# Boltzmann populations without thermal electrons

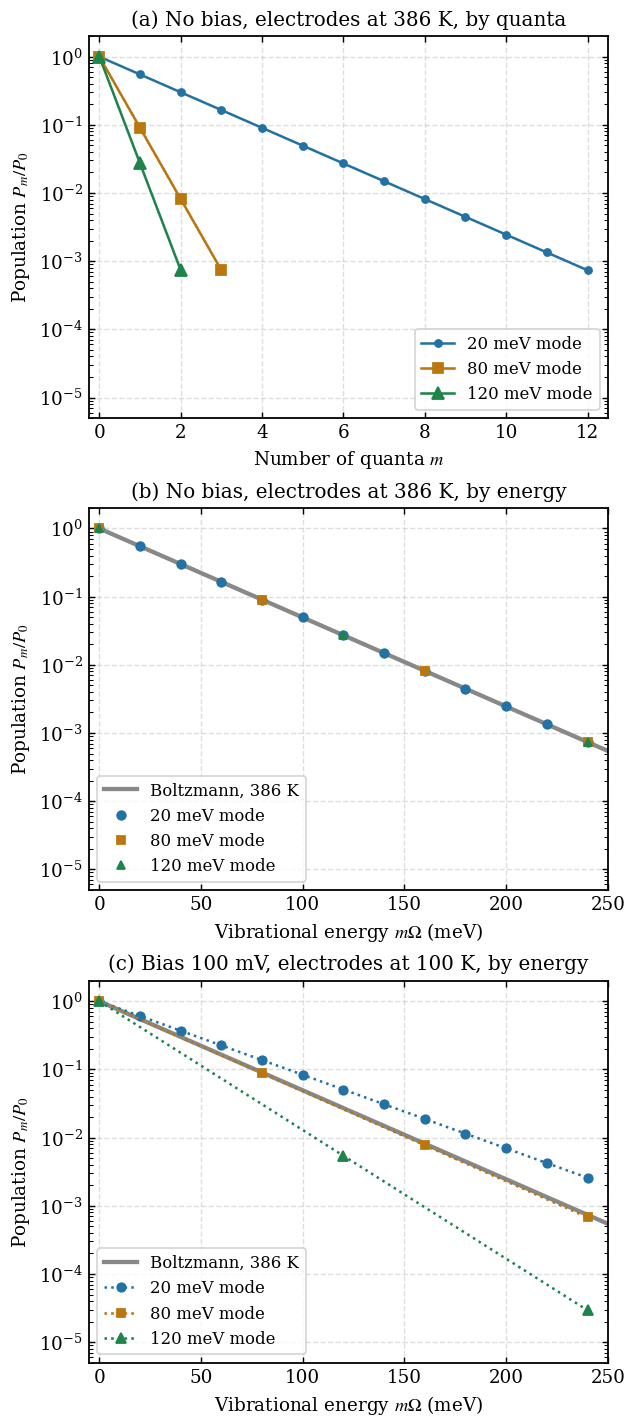

**Figure 1.** Calculated steady-state populations $P_m$ of $m$ quanta of energy $\Omega$, for vibrations weakly coupled to a resonant level. The electrons are non-interacting and alone damp the modes. (a, b) Zero bias, electrodes at 386 K. (c) 100 mV bias, electrodes at 100 K; the grey line marks 386 K, the reading of a floating electronic probe at this bias. Connecting lines guide the eye.

An exponential vibrational population is often taken as evidence that the electrons driving it are thermal. Fig. 1c contradicts this: every mode follows a straight line, yet the lines fan out. The last green point, near $3\times10^{-5}$, gives $kT=240\ \text{meV}/\ln[1/(3\times10^{-5})]\approx23$ meV, or about 270 K. The blue point at the same energy puts its mode on the other side of the probe temperature.

Straightness follows from single-quantum exchange, because the ratio of emission to absorption is the same on every rung. Thermal electrons would also make different modes collapse onto one line, as in Fig. 1b. One mode cannot supply this test: orange alone would seem to confirm the probe. Green is coldest because its quantum exceeds the 100 meV bias window, leaving emission to the electrodes' thermal tails.